# Appendix A. Equilibrium ortho–para ratio and spin temperature

## A.1 Premises and conventions

Consider a molecule with two identical nuclei of spin $I$, labelled 1 and 2. Let $P$ be the operator that exchanges their positions and their spins. The results of this appendix hold under five premises.

1. **Exchange symmetry.** The total wavefunction obeys $P\Psi=(-1)^{2I}\Psi$, as the spin–statistics theorem requires. For protons $I=1/2$, and $\Psi$ changes sign.
2. **Separation.** The internal wavefunction is a product $\Psi=\psi_{\mathrm{ev}}\,\psi_{\mathrm{rot}}\,\chi$ of an electronic–vibrational, a rotational and a nuclear-spin factor. A single nondegenerate state $\psi_{\mathrm{ev}}$ is occupied, and the exchange leaves it unchanged. Any further nucleus has spin zero.
3. **Rigid rotation.** The rotational energy is that of a rigid rotor. The Hamiltonian contains no hyperfine term and no external field, so the energy is independent of $\chi$.
4. **Dilute gas.** The molecules form an ideal gas that obeys Boltzmann statistics.
5. **Equilibrium.** The surroundings, at temperature $T$, exchange energy with the molecules and convert each nuclear-spin species into the other until equilibrium is reached.

Two rotors are treated. A linear rotor with two protons is the model of H$_2$. A bent rotor XH$_2$ with two equal bonds is the model of H$_2$O.

Angular momenta are given in units of $\hbar$, and rotational constants are energies. All energies, for both spin species, are measured from the rotational ground level $J=0$. We write $\beta=1/(k_{\mathrm B}T)$, and $a\simeq b$ means that $a/b$ tends to 1 in the limit stated.

## A.2 Nuclear-spin weights

The spin space of the two nuclei is spanned by the $(2I+1)^2$ products $|m_1,m_2\rangle$. The $2I+1$ products with $m_1=m_2$ are symmetric under exchange. The others form $I(2I+1)$ pairs, and each pair gives one symmetric and one antisymmetric combination,

$$
\frac{|m_1,m_2\rangle\pm|m_2,m_1\rangle}{\sqrt2}.
$$

There are therefore $(I+1)(2I+1)$ symmetric and $I(2I+1)$ antisymmetric spin states. If $\eta=\pm1$ denotes the exchange eigenvalue of $\chi$, both counts are given by

$$
N_\eta=\tfrac12(2I+1)(2I+1+\eta). \tag{A1}
$$

By convention, molecules with a symmetric spin state are called *ortho* and those with an antisymmetric spin state *para*. For two protons, the three ortho states are the triplet of total spin 1, and the one para state is the singlet of total spin 0.

Let $\varepsilon=\pm1$ be the exchange eigenvalue of $\psi_{\mathrm{rot}}$. By premise 2 the eigenvalue of $P$ is the product $\varepsilon\eta$, and premise 1 fixes this product:

$$
\varepsilon\eta=(-1)^{2I}. \tag{A2}
$$

A rotational state with $\varepsilon=\pm1$ thus combines with the spin states that have $\eta=\pm(-1)^{2I}$. By Eq. (A1) their number is

$$
g_\pm=\tfrac12(2I+1)\left[2I+1\pm(-1)^{2I}\right]. \tag{A3}
$$

For protons $g_+=1$ and $g_-=3$. Rotational states that are even under the exchange are para states, and those that are odd are ortho states.

## A.3 The ratio in terms of two traces

Label the rotational levels by $J$ and by an index $\tau$ that distinguishes levels of equal $J$. In the absence of a field each level contains $2J+1$ states, which differ in the projection $M$ of the angular momentum on a space-fixed axis. The rotational sums over the even and the odd levels are

$$
Z_\pm=\sum_{J,\tau\,:\,\varepsilon=\pm1}(2J+1)\,e^{-\beta E_{J\tau}}. \tag{A4}
$$

By premise 3 the spin states attached to a level have the same energy, so each contributes the same Boltzmann factor. The partition function for rotation and nuclear spin is then

$$
q=g_+Z_++g_-Z_-. \tag{A5}
$$

For protons the two terms are the partition functions $q_{\mathrm p}=Z_+$ and $q_{\mathrm o}=3Z_-$ of the para and ortho species.

By premise 4, a species $s$ with number density $n_s$ has the chemical potential

$$
\mu_s=k_{\mathrm B}T\,\ln\frac{n_s\Lambda^3}{q_s},
$$

where $\Lambda$ is the thermal de Broglie wavelength. The two species have the same mass and hence the same $\Lambda$. Premise 5 requires $\mu_{\mathrm o}=\mu_{\mathrm p}$, which gives $n_{\mathrm o}/q_{\mathrm o}=n_{\mathrm p}/q_{\mathrm p}$. The equilibrium ortho–para ratio is therefore

$$
r(T)\equiv\frac{n_{\mathrm o}}{n_{\mathrm p}}=\frac{3Z_-}{Z_+}. \tag{A6}
$$

Let $H$ be the rotational Hamiltonian and $R$ the operator by which the exchange acts on $\psi_{\mathrm{rot}}$. The eigenvalues of $R$ are the numbers $\varepsilon$, so the sum and the difference of $Z_+$ and $Z_-$ are traces over the rotational states:

$$
Z=Z_++Z_-=\operatorname{Tr}e^{-\beta H},\qquad D=Z_+-Z_-=\operatorname{Tr}\left(R\,e^{-\beta H}\right). \tag{A7}
$$

Insert $Z_\pm=(Z\pm D)/2$ into Eqs. (A5) and (A6), use Eq. (A3), and write $\delta=D/Z$. The ratio for protons and the partition function for general $I$ become

$$
r=3\,\frac{1-\delta}{1+\delta},\qquad
q=\frac{(2I+1)^2}{2}\,Z\left[1+\frac{(-1)^{2I}}{2I+1}\,\delta\right]. \tag{A8}
$$

If the two nuclei were distinguishable, every spin state would combine with every rotational state, and the partition function would be $(2I+1)^2Z$. The *symmetry number* is defined as the factor by which this exceeds $q$ at high temperature:

$$
\sigma=\lim_{T\to\infty}\frac{(2I+1)^2Z}{q}. \tag{A9}
$$

By Eq. (A8), the single condition $\delta\to0$ implies both $r\to3$ and $\sigma=2$.

## A.4 The linear rotor

### Ratio at any temperature

The orientation of the linear rotor is the direction $(\vartheta,\varphi)$ of the vector from nucleus 2 to nucleus 1. Its Hamiltonian is $H=B\,\mathbf J^2$, with the spherical harmonics as eigenfunctions and the energies $E_J=BJ(J+1)$. The exchange reverses the vector, and

$$
Y_{JM}(\pi-\vartheta,\varphi+\pi)=(-1)^J\,Y_{JM}(\vartheta,\varphi).
$$

Hence $\varepsilon=(-1)^J$. For protons, even $J$ belongs to the para species and odd $J$ to the ortho species. With $x=B/(k_{\mathrm B}T)$, Eq. (A6) gives the ratio for the model of H$_2$:

$$
r=3\,\frac{\displaystyle\sum_{J\ \mathrm{odd}}(2J+1)\,e^{-xJ(J+1)}}{\displaystyle\sum_{J\ \mathrm{even}}(2J+1)\,e^{-xJ(J+1)}}. \tag{A10}
$$

### Low temperature

For large $x$ the two sums begin as

$$
Z_-=3e^{-2x}+7e^{-12x}+\dots,\qquad Z_+=1+5e^{-6x}+\dots
$$

Both are convergent power series in $e^{-x}$, and their quotient is

$$
r=9\,e^{-2x}\left[1-5e^{-6x}+O\!\left(e^{-10x}\right)\right]\simeq9\,e^{-2B/k_{\mathrm B}T}\qquad(T\to0). \tag{A11}
$$

The prefactor 9 is the product of the spin weight 3 and the three values of $M$ in the level $J=1$. The energy $2B$ is the height of this level above the para ground level.

### High temperature

The sum $Z$ consists of the values at integer $J$ of the function

$$
f(J)=(2J+1)\,e^{-xJ(J+1)}=-\frac1x\,\frac{d}{dJ}\,e^{-xJ(J+1)}.
$$

The second form shows that the integral of $f$ from 0 to $\infty$ is $1/x$. On each unit interval, the difference between $f(J)$ and the integral of $f$ from $J$ to $J+1$ is at most the integral of $|f'|$ over that interval. Adding the intervals gives

$$
\left|Z-\frac1x\right|\le\int_0^\infty|f'(J)|\,dJ.
$$

For $x<2$ the function $f$ rises to a single maximum, at $J+\tfrac12=(2x)^{-1/2}$, and then falls to zero. The maximum value is $f_{\max}=\sqrt{2/x}\;e^{x/4-1/2}$, and the integral of $|f'|$ is less than $2f_{\max}$. Multiplication by $x$ yields

$$
|xZ-1|\le2\sqrt{2x}\;e^{x/4-1/2}. \tag{A12}
$$

The right side vanishes as $x\to0$, so $Z\simeq k_{\mathrm B}T/B$.

The difference $D$ follows from Jacobi's identity, valid for $|y|<1$:

$$
\sum_{J=0}^\infty(-1)^J(2J+1)\,y^{J(J+1)/2}=\prod_{n=1}^\infty(1-y^n)^3.
$$

With $y=e^{-2x}$ the left side is $D$, so that

$$
D=\prod_{n=1}^\infty\left(1-e^{-2nx}\right)^3. \tag{A13}
$$

Each factor lies between 0 and 1. The product converges to a nonzero value because the sum of the $e^{-2nx}$ is finite. Thus $0<D<1$ at every positive temperature, while $Z$ grows without bound, and $\delta\to0$ as $T\to\infty$. Equations (A8) and (A9) then give

$$
r\to3,\qquad q\simeq(2I+1)^2\,\frac{k_{\mathrm B}T}{2B},\qquad\sigma=2. \tag{A14}
$$

The last two statements hold for integer and half-integer $I$ alike, since the sign $(-1)^{2I}$ enters Eq. (A8) multiplied by $\delta$.

### Monotonicity

When $T$ rises, $x$ falls. Every factor in Eq. (A13) then decreases, and every term of $Z$ with $J>0$ increases. Hence $\delta$ is positive and strictly decreasing. By Eq. (A8), the ratio of the linear rotor rises strictly from 0 to 3 and stays below 3 at every finite temperature.

## A.5 The bent rotor

### Geometry and exchange

Two hydrogen atoms of mass $m_{\mathrm H}$ are bound to a central atom of mass $m_{\mathrm X}$, with bond length $\ell$ and bond angle $\theta$. The body-fixed axes pass through the centre of mass. The axis $b$ bisects the bond angle and points towards X, the axis $a$ is parallel to the vector from proton 2 to proton 1, and $c$ completes a right-handed frame.

The hydrogen atoms lie at distances $\ell\sin(\theta/2)$ on either side of the $b$ axis. Along $b$ they are separated from X by $\ell\cos(\theta/2)$, and this separation enters the moment about $a$ with the reduced mass of X and the pair. All three atoms lie in the $ab$ plane, so the moment about $c$ is the sum of the other two:

$$
\mathcal I_a=\frac{2m_{\mathrm H}m_{\mathrm X}}{2m_{\mathrm H}+m_{\mathrm X}}\,\ell^2\cos^2\frac\theta2,\qquad
\mathcal I_b=2m_{\mathrm H}\ell^2\sin^2\frac\theta2,\qquad
\mathcal I_c=\mathcal I_a+\mathcal I_b. \tag{A15}
$$

The Hamiltonian is

$$
H=AJ_a^2+BJ_b^2+CJ_c^2, \tag{A16}
$$

where now $A=\hbar^2/(2\mathcal I_a)$, $B=\hbar^2/(2\mathcal I_b)$ and $C=\hbar^2/(2\mathcal I_c)$. As a further premise we take the angle wide enough that $\mathcal I_a<\mathcal I_b$, which gives $A>B>C$.

Exchanging the protons reverses $a$, leaves $b$ unchanged and therefore reverses $c$. This is a half-turn of the body frame about $b$, so $R=e^{-i\pi J_b}$. In the basis $|J,k,M\rangle$, where the integer $k$ is the eigenvalue of $J_b$ and $|k|\le J$,

$$
R\,|J,k,M\rangle=(-1)^k\,|J,k,M\rangle. \tag{A17}
$$

States with even $k$ are para states, and states with odd $k$ are ortho states.

### Energy levels

The body-fixed components obey $[J_a,J_b]=-iJ_c$ and its cyclic permutations. It follows that $J_\pm=J_a\pm iJ_c$ satisfy $[J_b,J_\pm]=\pm J_\pm$, so they raise and lower $k$ by one. We choose the phases so that their matrix elements are $\sqrt{J(J+1)-k(k\pm1)}$. With the abbreviations $u=A+C$ and $v=A-C$, Eq. (A16) becomes

$$
H=\frac u2\left(\mathbf J^2-J_b^2\right)+BJ_b^2+\frac v4\left(J_+^2+J_-^2\right).
$$

At fixed $J$ and $M$ its nonzero matrix elements are

$$
\begin{aligned}
\langle k|H|k\rangle&=\frac u2\left[J(J+1)-k^2\right]+Bk^2,\\
\langle k+2|H|k\rangle=\langle k|H|k+2\rangle&=\frac v4\sqrt{[J(J+1)-k(k+1)]\,[J(J+1)-(k+1)(k+2)]}.
\end{aligned} \tag{A18}
$$

Because $H$ changes $k$ by 0 or $\pm2$, it commutes with $R$, and its eigenstates can be chosen with definite $\varepsilon$. The matrix is also unchanged under $k\to-k$. The combinations $(|k\rangle\pm|{-k}\rangle)/\sqrt2$ for $k>0$, with $|0\rangle$ counted among the symmetric ones, therefore split the even and the odd block once more.

For $J=1$ the state $k=0$ has energy $u$, and the two combinations with $|k|=1$ have energies $u/2+B\pm v/2$.

For $J=2$ the combinations with $|k|=1$ have energies $5u/2+B\pm3v/2$, and the antisymmetric combination with $|k|=2$ has energy $u+4B$. The symmetric combination with $|k|=2$ couples to $k=0$ through the block

$$
\begin{pmatrix}3u&\sqrt3\,v\\ \sqrt3\,v&u+4B\end{pmatrix}.
$$

For $J=3$ the antisymmetric combination with $|k|=2$ has energy $4u+4B$. The remaining states form one even block, with $|k|=0,2$, and two odd blocks, with $|k|=1,3$:

$$
\begin{pmatrix}6u&\sqrt{15}\,v\\ \sqrt{15}\,v&4u+4B\end{pmatrix},\qquad
\begin{pmatrix}\tfrac{11}2u+B\pm3v&\tfrac12\sqrt{15}\,v\\ \tfrac12\sqrt{15}\,v&\tfrac32u+9B\end{pmatrix}.
$$

A real symmetric block with diagonal elements $h_1,h_2$ and off-diagonal element $w$ has the eigenvalues $(h_1+h_2)/2\pm\sqrt{(h_1-h_2)^2/4+w^2}$. Applying this to each block gives the levels of Table A1.

**Table A1.** Levels of the bent rotor with $J\le3$, where $\Sigma=A+B+C$.

| $J$ | Para ($\varepsilon=+1$) | Ortho ($\varepsilon=-1$) |
|---|---|---|
| 0 | $0$ | none |
| 1 | $A+C$ | $B+C$; $A+B$ |
| 2 | $2\Sigma\pm2W$; $4\Sigma-3(A+C)$ | $4\Sigma-3(A+B)$; $4\Sigma-3(B+C)$ |
| 3 | $2\Sigma+3(A+C)\pm2W_b$; $4\Sigma$ | $2\Sigma+3(B+C)\pm2W_a$; $2\Sigma+3(A+B)\pm2W_c$ |

The square roots in the table are

$$
\begin{aligned}
W&=\sqrt{(B-C)^2+(A-B)(A-C)},&
W_a&=\sqrt{4(B-C)^2+(A-B)(A-C)},\\
W_b&=\sqrt{4(A-C)^2-(A-B)(B-C)},&
W_c&=\sqrt{4(A-B)^2+(A-C)(B-C)}.
\end{aligned}
$$

### A bound on the higher levels

Equation (A16) can be rearranged as

$$
H=B\,\mathbf J^2-(B-C)J_c^2+(A-B)J_a^2.
$$

The last term is a nonnegative operator, and at given $J$ the eigenvalues of $J_c^2$ do not exceed the number $J^2$. Every level therefore satisfies

$$
E_{J\tau}\ge BJ(J+1)-(B-C)J^2=CJ^2+BJ. \tag{A19}
$$

Let $\tilde Z_\pm$ be the sums (A4) restricted to Table A1. Each $J$ has $2J+1$ levels of $2J+1$ states each, so the terms omitted from either sum add up to at most

$$
\zeta=\sum_{J=4}^\infty(2J+1)^2\,e^{-\beta(CJ^2+BJ)}. \tag{A20}
$$

Assigning this whole amount first to the denominator and then to the numerator of Eq. (A6) encloses the complete ratio:

$$
\frac{3\tilde Z_-}{\tilde Z_++\zeta}\le r\le\frac{3(\tilde Z_-+\zeta)}{\tilde Z_+}. \tag{A21}
$$

### Low temperature

By Eq. (A19), all levels with $J\ge2$ lie above $2(B+C)$. Since $A>C$, Table A1 shows that the lowest ortho level is the one at $B+C$, with $J=1$. The lowest para level is the ground level. As $T\to0$, the other tabulated terms and the bound $\zeta$ vanish relative to the leading term of each sum. Thus $Z_+\to1$ and $Z_-\simeq3e^{-\beta(B+C)}$, and

$$
r\simeq9\,e^{-(B+C)/k_{\mathrm B}T}\qquad(T\to0). \tag{A22}
$$

This is Eq. (A11) with the gap $2B$ replaced by $B+C$.

### High temperature

Let $\Omega$ denote an orientation of the body frame, and let $G(\Omega',\Omega)=\langle\Omega'|e^{-\beta H}|\Omega\rangle$. The orientations form a compact, connected manifold without boundary, whose volume in Euler angles is $8\pi^2$. In this representation the traces (A7) are

$$
Z=\int G(\Omega,\Omega)\,d\Omega,\qquad D=\int G(R\Omega,\Omega)\,d\Omega,
$$

where $R\Omega$ is the orientation reached by the half-turn about $b$.

The Hamiltonian (A16) is the negative of the Laplace operator for the metric defined by the moments of inertia, up to a constant factor, and $G$ is its heat kernel. Three theorems on the heat kernel of such a manifold apply. The kernel is strictly positive for every $\beta>0$. As $\beta\to0$, its diagonal approaches the classical phase-space value asymptotically. In the same limit it tends to zero uniformly for pairs of points that are a fixed nonzero distance apart.

The second theorem reduces $Z$ to three Gaussian integrals:

$$
Z\simeq\frac{8\pi^2}{(2\pi)^3}\int e^{-\beta(AJ_a^2+BJ_b^2+CJ_c^2)}\,dJ_a\,dJ_b\,dJ_c=\sqrt{\frac{\pi(k_{\mathrm B}T)^3}{ABC}}. \tag{A23}
$$

The distance between $\Omega$ and $R\Omega$ is nonzero and the same for every $\Omega$, so the third theorem gives $D\to0$. Hence $\delta\to0$, and Eqs. (A8) and (A9) yield

$$
r\to3,\qquad q\simeq\frac{(2I+1)^2}{2}\sqrt{\frac{\pi(k_{\mathrm B}T)^3}{ABC}},\qquad\sigma=2. \tag{A24}
$$

The first theorem gives $D>0$. The ratio of the bent rotor therefore also stays below 3 at every finite temperature.

## A.6 Spin temperature

Let $\rho$ be a measured ratio of the total ortho and para populations. The *spin temperature* $T_{\mathrm s}$ is defined as the lowest temperature that solves

$$
r(T_{\mathrm s})=\rho. \tag{A25}
$$

For both rotors $r$ is continuous, lies between 0 and 3, and tends to these values at the two ends of the temperature scale. By the intermediate value theorem, $T_{\mathrm s}$ exists for every $\rho$ with $0<\rho<3$. It grows without bound as $\rho\to3$, and a ratio $\rho\ge3$ corresponds to no finite positive temperature. For the linear rotor the solution is unique, because $r$ rises strictly.

The definition does not require the observed gas to satisfy premise 5. An interaction that neither acts on the nuclear spins nor transfers nuclei between molecules commutes with the exchange of the two spins, and so conserves $\eta$. A gas that reached equilibrium at one temperature, and has since undergone such interactions alone, keeps the ratio belonging to that temperature, whatever its rotational populations within each species have become.

Let $E_1$ be the energy of the lowest ortho level, which is $2B$ for the linear rotor and $B+C$ for the bent rotor. Inverting Eq. (A11) or (A22) gives the asymptotic solution

$$
T_{\mathrm s}\simeq T_0\equiv\frac{E_1}{k_{\mathrm B}\ln(9/\rho)}\qquad(\rho\to0). \tag{A26}
$$

The slope of $r$ follows from the mean rotational energies of the two species,

$$
\langle E\rangle_\pm=\frac1{Z_\pm}\sum_{J,\tau\,:\,\varepsilon=\pm1}(2J+1)\,E_{J\tau}\,e^{-\beta E_{J\tau}}.
$$

Term-by-term differentiation of Eq. (A4) gives $d\ln Z_\pm/dT=\langle E\rangle_\pm/(k_{\mathrm B}T^2)$. Taking the difference, and differentiating the means in the same way, we obtain

$$
\frac{d\ln r}{dT}=\frac{\langle E\rangle_--\langle E\rangle_+}{k_{\mathrm B}T^2},\qquad
\frac{d\langle E\rangle_\pm}{dT}=\frac{\langle E^2\rangle_\pm-\langle E\rangle_\pm^2}{k_{\mathrm B}T^2}\ge0. \tag{A27}
$$

Neither mean decreases with temperature. Consequently $r$ rises strictly throughout an interval from $T'$ to $T''$ if

$$
\langle E\rangle_-(T')>\langle E\rangle_+(T''). \tag{A28}
$$

For an interval that starts at $T'=0$, the left side is $E_1$. Equations (A27) and (A28) hold for the restricted sums $\tilde Z_\pm$ as well, since their derivation does not depend on the number of levels.

Where the slope is positive, an uncertainty $\Delta\rho$ in the measured ratio produces, to first order, the uncertainty

$$
\Delta T_{\mathrm s}=\frac{k_{\mathrm B}T_{\mathrm s}^2}{\langle E\rangle_--\langle E\rangle_+}\,\frac{\Delta\rho}{\rho}, \tag{A29}
$$

with both means evaluated at $T_{\mathrm s}$.

## A.7 Numerical illustration: a model of water vapour

Take a hypothetical measurement on water vapour that gives $\rho$ = 2.5 with $\Delta\rho$ = 0.1. The molecule is represented by the bent rotor with the given masses $m_{\mathrm H}$ = 1 amu and $m_{\mathrm X}$ = 16 amu, an assumed bond length $\ell$ = 0.96 Å and an assumed bond angle $\theta$ = 105°. All the numbers that follow are properties of this model.

Equation (A15) gives $A/k_{\mathrm B}$ = 39.95 K, $B/k_{\mathrm B}$ = 20.91 K and $C/k_{\mathrm B}$ = 13.72 K, which satisfy the premise $A>B>C$. The formulas of Table A1 then yield the levels in Table A2.

**Table A2.** Levels $E_{J\tau}/k_{\mathrm B}$ of the model, in kelvin.

| $J$ | Para | Ortho |
|---|---|---|
| 0 | 0 | none |
| 1 | 53.7 | 34.6; 60.9 |
| 2 | 102.2; 137.3; 196.1 | 115.7; 194.4 |
| 3 | 207.9; 298.3; 412.4 | 199.9; 250.8; 306.2; 412.7 |

Summing over these levels gives the ratio $\tilde r=3\tilde Z_-/\tilde Z_+$ and the mean energies in Table A3.

**Table A3.** Equilibrium ratio, its asymptote (A22) and the mean energies of the model, from the levels with $J\le3$.

| $T$ (K) | $\tilde r$ | $9e^{-\beta(B+C)}$ | $\langle E\rangle_+/k_{\mathrm B}$ (K) | $\langle E\rangle_-/k_{\mathrm B}$ (K) |
|---|---|---|---|---|
| 10 | 0.298 | 0.282 | 0.8 | 36.4 |
| 15 | 0.970 | 0.895 | 4.7 | 39.0 |
| 20 | 1.67 | 1.59 | 12.0 | 42.0 |
| 25 | 2.20 | 2.25 | 21.2 | 45.5 |
| 30 | 2.54 | 2.84 | 31.1 | 49.7 |
| 35 | 2.74 | 3.35 | 40.8 | 54.4 |

The para mean at 30 K is below $E_1=B+C$, and the para mean at 35 K is below the ortho mean at 30 K. Criterion (A28), applied to these two intervals, shows that $\tilde r$ rises strictly from zero temperature up to 35 K. There it exceeds $\rho+\Delta\rho$. Each of the values $\rho$ and $\rho\pm\Delta\rho$ is thus reached once in this range, and that solution is the lowest one.

Temperature is varied in the plot, which shows $\tilde r$, the asymptote (A22) and the bounds (A21) for the model with $\ell$ = 0.96 Å and $\theta$ = 105°. The asymptote follows $\tilde r$ closely up to about 25 K and then overshoots, while $\tilde r$ bends towards the limit 3. The two bounds on the complete ratio are still almost indistinguishable where $\tilde r$ crosses $\rho$ = 2.5, at the spin temperature $T_{\mathrm s}$, and separate visibly only at higher temperatures.

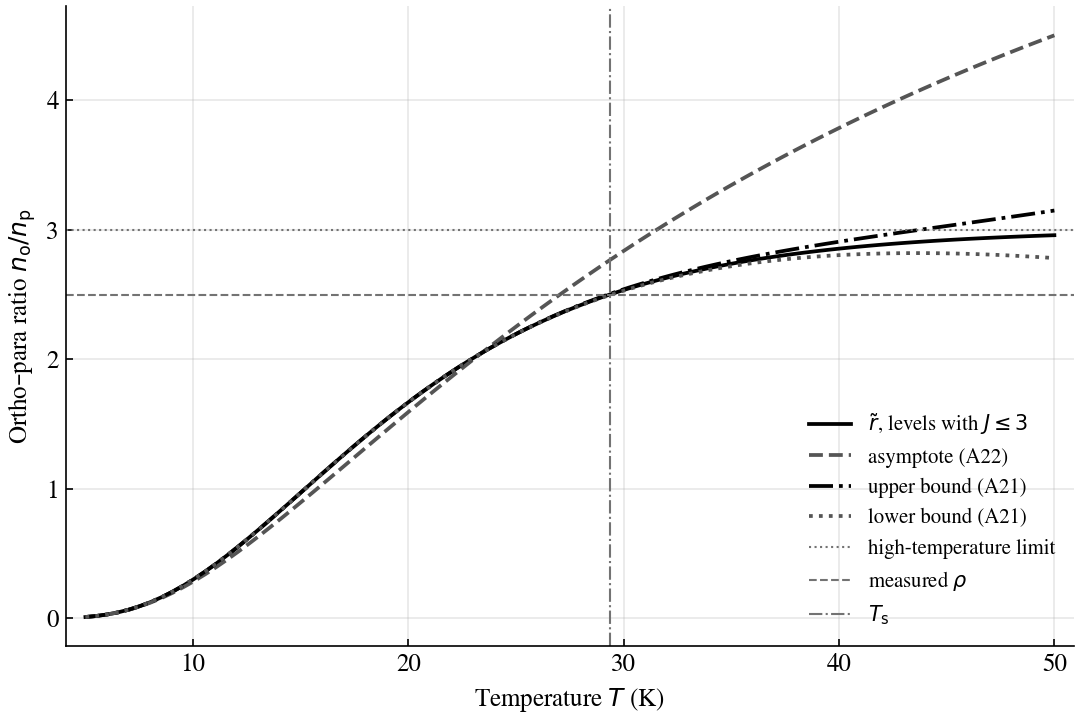

Solving $\tilde r=\rho$ gives $T_{\mathrm s}$ = 29.35 K, where $\tilde Z_+$ = 1.695 and $\tilde Z_-$ = 1.412. At this temperature the mean energies differ by $(\langle E\rangle_--\langle E\rangle_+)/k_{\mathrm B}$ = 19.3 K, and Eq. (A29) gives $\Delta T_{\mathrm s}$ = 1.8 K. Solving directly for $\rho-\Delta\rho$ and $\rho+\Delta\rho$ gives the interval from 27.7 K to 31.3 K. The asymptotic formula (A26) gives $T_0$ = 27.0 K, which lies below this interval.

The levels with $J\ge4$ contribute at most $\zeta$ = 0.0027 to either sum at $T_{\mathrm s}$. The upper bound in Eq. (A21) equals $\rho$ at 29.27 K, and the lower bound equals $\rho$ at 29.42 K. The complete ratio therefore passes through $\rho$ between these two temperatures, a range less than a tenth as wide as the interval due to $\Delta\rho$. For the model molecule, the ortho–para ratio 2.5 ± 0.1 corresponds to a spin temperature of 29.4 ± 1.8 K.